# Electron–electron scattering tail: kinematic limit and current scaling

I want the highest energy that one collision between two hot channel electrons can produce, and the law by which the resulting damage follows the drain current.

## Premises and conventions

Energies are kinetic energies measured from the conduction-band edge, and $q>0$ is the elementary charge. I use a model transistor with these properties.

1. The electrons occupy one isotropic parabolic band, $E=p^2/2M$. A collision conserves total momentum and total energy, and its final states are empty.
2. Near the drain, a density $n_h$ of hot electrons has energy $E_0=qV_\text{eff}$. Here $V_\text{eff}=V_d-V_\text{sat}$ is the potential drop beyond the saturation point, which the electrons cross from rest without loss. Elastic scattering then makes their directions independent and isotropic.
3. Collisions among hot electrons occur at the rate $\tfrac12 C n_h^2$ per volume. The coefficient $C$ does not depend on the angle between the momenta, and the relative momentum leaves in a random direction.
4. A scattered electron keeps its new energy until it is removed, at the rate $1/\tau$ for every energy. I work to first order in $C\tau n_h$, so second collisions drop out.
5. An electron density $n(E)$ per energy breaks a given interface bond at the rate $\int n(E)S(E)\,dE$, where
$$S(E)=S_0\left(\frac{E}{E_\text{th}}-1\right)^p\quad (E>E_\text{th}),\qquad S(E)=0\quad (E\le E_\text{th}),$$
with $p>0$. I take $E_0\le E_\text{th}<2E_0$, so an unscattered hot electron does no damage.

## Step 1: the kinematic limit

Let $\theta\in[0,\pi]$ be the angle between the initial momenta, both of magnitude $p_0=\sqrt{2ME_0}$. I split them into the total momentum $\mathbf P=\mathbf p_1+\mathbf p_2$ and the relative momentum $\mathbf k=(\mathbf p_1-\mathbf p_2)/2$. Their magnitudes follow from the scalar product $\mathbf p_1\cdot\mathbf p_2=p_0^2\cos\theta$:
$$\frac{P}{2}=p_0\cos\frac{\theta}{2},\qquad k=p_0\sin\frac{\theta}{2}.$$

The total energy is $(P^2/4+k^2)/M$. Since $\mathbf P$ is conserved, energy conservation fixes the magnitude of the relative momentum. The collision can therefore only rotate $\mathbf k$ into some $\mathbf k'$ with $k'=k$.

The final momenta are $\mathbf P/2\pm\mathbf k'$. With $\chi$ the angle between $\mathbf P$ and $\mathbf k'$, the final energies are
$$E_\pm=\frac{P^2/4+k^2\pm Pk\cos\chi}{2M}.$$
Here $P^2/4+k^2=p_0^2$ and $Pk=2p_0^2\cos(\theta/2)\sin(\theta/2)=p_0^2\sin\theta$, so
$$E_\pm=E_0\,(1\pm\sin\theta\cos\chi).$$

At fixed $\theta$ the largest value is reached when $\mathbf k'$ is parallel to $\mathbf P$:
$$E_\text{max}(\theta)=E_0(1+\sin\theta).$$
This peaks at $\theta=\pi/2$, where it equals $2E_0$. Perpendicular momenta thus let one electron take all the energy and leave its partner at rest. For parallel or antiparallel momenta $\sin\theta=0$, and no energy is exchanged.

The end of the tail is therefore $2qV_\text{eff}$. A spread of initial energies below $qV_\text{eff}$ cannot move it upward: the final energies sum to $E_1+E_2\le 2qV_\text{eff}$, and neither is negative.

## Step 2: the shape of the tail

I write a final energy as $E=E_0(1+x)$, with $-1\le x\le1$. Isotropic directions give $\theta$ the probability density $\tfrac12\sin\theta$. A random direction of $\mathbf k'$ makes $\cos\chi$ uniform on $[-1,1]$. At fixed $\theta$, $x$ is then uniform on $[-\sin\theta,\sin\theta]$ with density $1/(2\sin\theta)$. Averaging over the angles that can reach $x$ gives
$$g(x)=\int_{\sin\theta>|x|}\frac{\sin\theta}{2}\,\frac{1}{2\sin\theta}\,d\theta
=\frac{\pi-2\arcsin|x|}{4}=\frac12\arccos|x|.$$

This density integrates to 1. Near the upper end, $\arccos x\simeq\sqrt{2(1-x)}$, so
$$g(x)\simeq\sqrt{\frac{1-x}{2}}\qquad(x\to1).$$
The tail reaches $2E_0$ with vanishing weight.

## Step 3: the weight of the tail

Each collision delivers two electrons, and both have the distribution $g$ because it is even in $x$. The production rate per volume and per unit $x$ is $2\cdot\tfrac12Cn_h^2g(x)$. In the steady state it balances removal at the rate $1/\tau$, so the scattered density per unit $x$ is
$$n_x=C\tau n_h^2\,g(x).$$
The scattered density is quadratic in $n_h$. By the symmetry of $g$, half of it lies above $E_0$.

## Step 4: the damage rate and the factor $m$

The bond-breaking rate is
$$R=C\tau n_h^2\int_{-1}^{1}g(x)\,S\big(E_0(1+x)\big)\,dx .$$
I replace the average of $S$ by its value at one effective energy $mE_0$:
$$R=C\tau n_h^2\,S(mqV_\text{eff}).$$

To find $m$, I set $r=E_\text{th}/(qV_\text{eff})$, so that $1\le r<2$. Above threshold,
$$S\big(E_0(1+x)\big)=S_0r^{-p}(1+x-r)^p,\qquad S(mE_0)=S_0r^{-p}(m-r)^p.$$
The common factor $S_0r^{-p}$ cancels, which leaves
$$m=r+\big[M_p(r)\big]^{1/p},\qquad
M_p(r)=\int_{r-1}^{1}\frac{\arccos x}{2}\,(1+x-r)^p\,dx .$$

The integral is positive, so $m>r$. On its range $1+x-r\le2-r$, with equality at the end point alone, and $g$ has total weight 1. Hence $M_p(r)<(2-r)^p$, and
$$\frac{E_\text{th}}{qV_\text{eff}}<m<2 .$$
The tail ends at $2qV_\text{eff}$, but the effective damage energy lies below that end because the average includes electrons of lower energy.

The factor $m$ depends on $p$ and $r$, and through $r$ on the voltage. At $r=1$, integration by parts gives
$$M_p(1)=\frac{1}{2(p+1)}\int_0^1\frac{x^{p+1}}{\sqrt{1-x^2}}\,dx
=\frac{\sqrt\pi\;\Gamma(p/2+1)}{4(p+1)\,\Gamma\big((p+3)/2\big)},$$
and $m$ is below 2. As $r\to2$, the bounds $r<m<2$ force $m\to2$. So $m$ is not one constant for all $V_\text{eff}$.

The factor $m$ is plotted against $r=E_\text{th}/(qV_\text{eff})$ for the fixed exponents $p=2$, 4 and 8, together with its bounds $r$ and 2. Each curve rises with $r$ and stays between the bounds, which close on 2 as $r\to2$. At a given $r$ below 2, a larger $p$ gives a larger $m$.

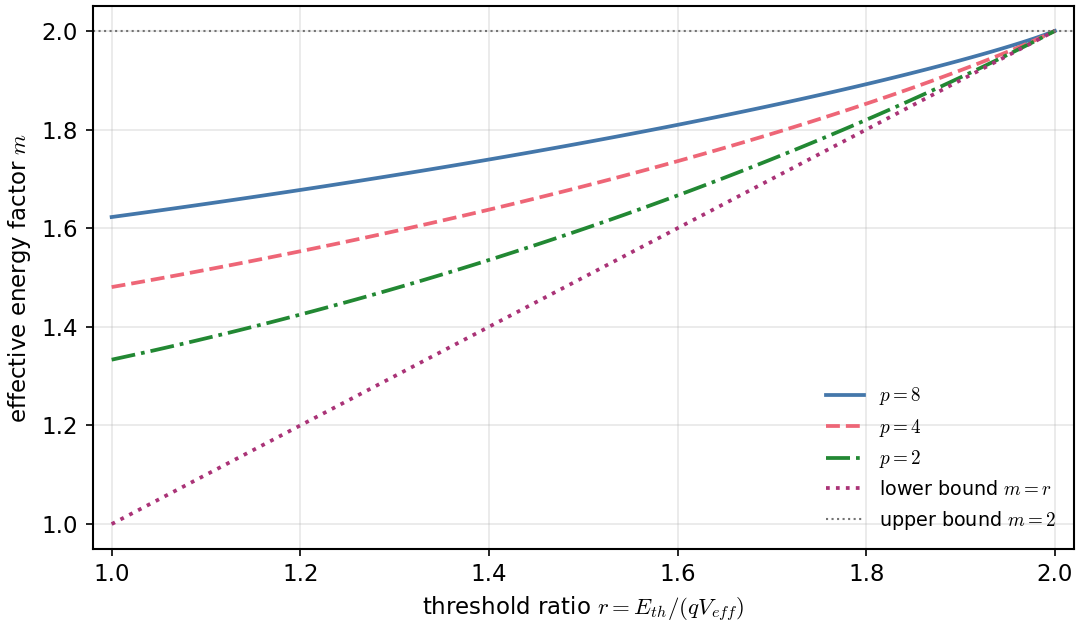

The onset also follows. With $\delta=2-r\to0$ and $x=1-\delta s$, the edge form of $g$ gives
$$M_p\simeq\frac{\delta^{\,p+3/2}}{\sqrt2}\int_0^1\sqrt{s}\,(1-s)^p\,ds
=\frac{B(3/2,\,p+1)}{\sqrt2}\,\delta^{\,p+3/2},$$
where $B$ is the beta function. The vanishing edge of the tail adds $3/2$ to the exponent $p$ of $S$.

## Step 5: from density to current

Let the hot region have width $W$ and conducting thickness $t$. Let $v$ be the mean drift velocity over all its electrons, and let a fraction $\eta$ of them be hot. The current is $I_d=qnvWt$ and $n_h=\eta n$, so
$$n_h=\frac{\eta I_d}{qvWt},\qquad
\boxed{R=C\tau\left(\frac{\eta}{qvWt}\right)^2 I_d^2\;S(mqV_\text{eff})},\qquad m<2 .$$

At fixed $V_\text{eff}$, $\eta$, $v$, $W$, $t$, $C$ and $\tau$, doubling the current multiplies the damage rate by 4. If a change of gate voltage also changes $V_\text{eff}$, the factor $S(mqV_\text{eff})$ changes too, and I must evaluate $m$ again.

## Numerical illustration

I take a model silicon nMOSFET with a channel length of 100 nm at $V_g=$ 1.8 V and $V_d=$ 1.8 V. All other inputs are assumed model parameters:

| Quantity | Assumed value |
|---|---|
| $V_\text{sat}$ at this bias | 0.5 V |
| $E_\text{th}$ | 1.5 eV |
| $p$ | 4 |
| $I_d$ | 5 × 10⁻⁴ A |
| $W$ | 1000 nm |
| $t$ | 10 nm |
| $v$ | 10⁷ cm/s |
| $\eta$ | 0.1 |
| $C$ | 10⁻⁷ cm³/s |
| $\tau$ | 10⁻¹³ s |
| $S_0$ | 10⁻²⁰ cm³/s |

**Energies.** The drop is $V_\text{eff}=$ 1.30 V, so the hot electrons have $E_0=$ 1.30 eV. This is below the threshold. The tail ends at $2E_0=$ 2.60 eV, which is above it.

**Effective energy.** With $r=$ 1.15, the integral is $M_p(r)=$ 0.0212, and $m=$ 1.54. The effective damage energy is $mqV_\text{eff}=$ 2.00 eV. For comparison, the same $p$ at $r=1$ gives $m=$ 1.48.

**Densities.** The current gives $n_h=$ 3.12 × 10¹⁷ cm⁻³. The expansion parameter is $C\tau n_h=$ 0.00312, below one hundredth, and the scattered density is $C\tau n_h^2=$ 9.74 × 10¹⁴ cm⁻³.

**Damage rate.** The effective coefficient is $S(mqV_\text{eff})=$ 1.20 × 10⁻²² cm³/s. The model's bond-breaking rate is therefore
$R=$ 1.17 × 10⁻⁷ s⁻¹ per intact bond.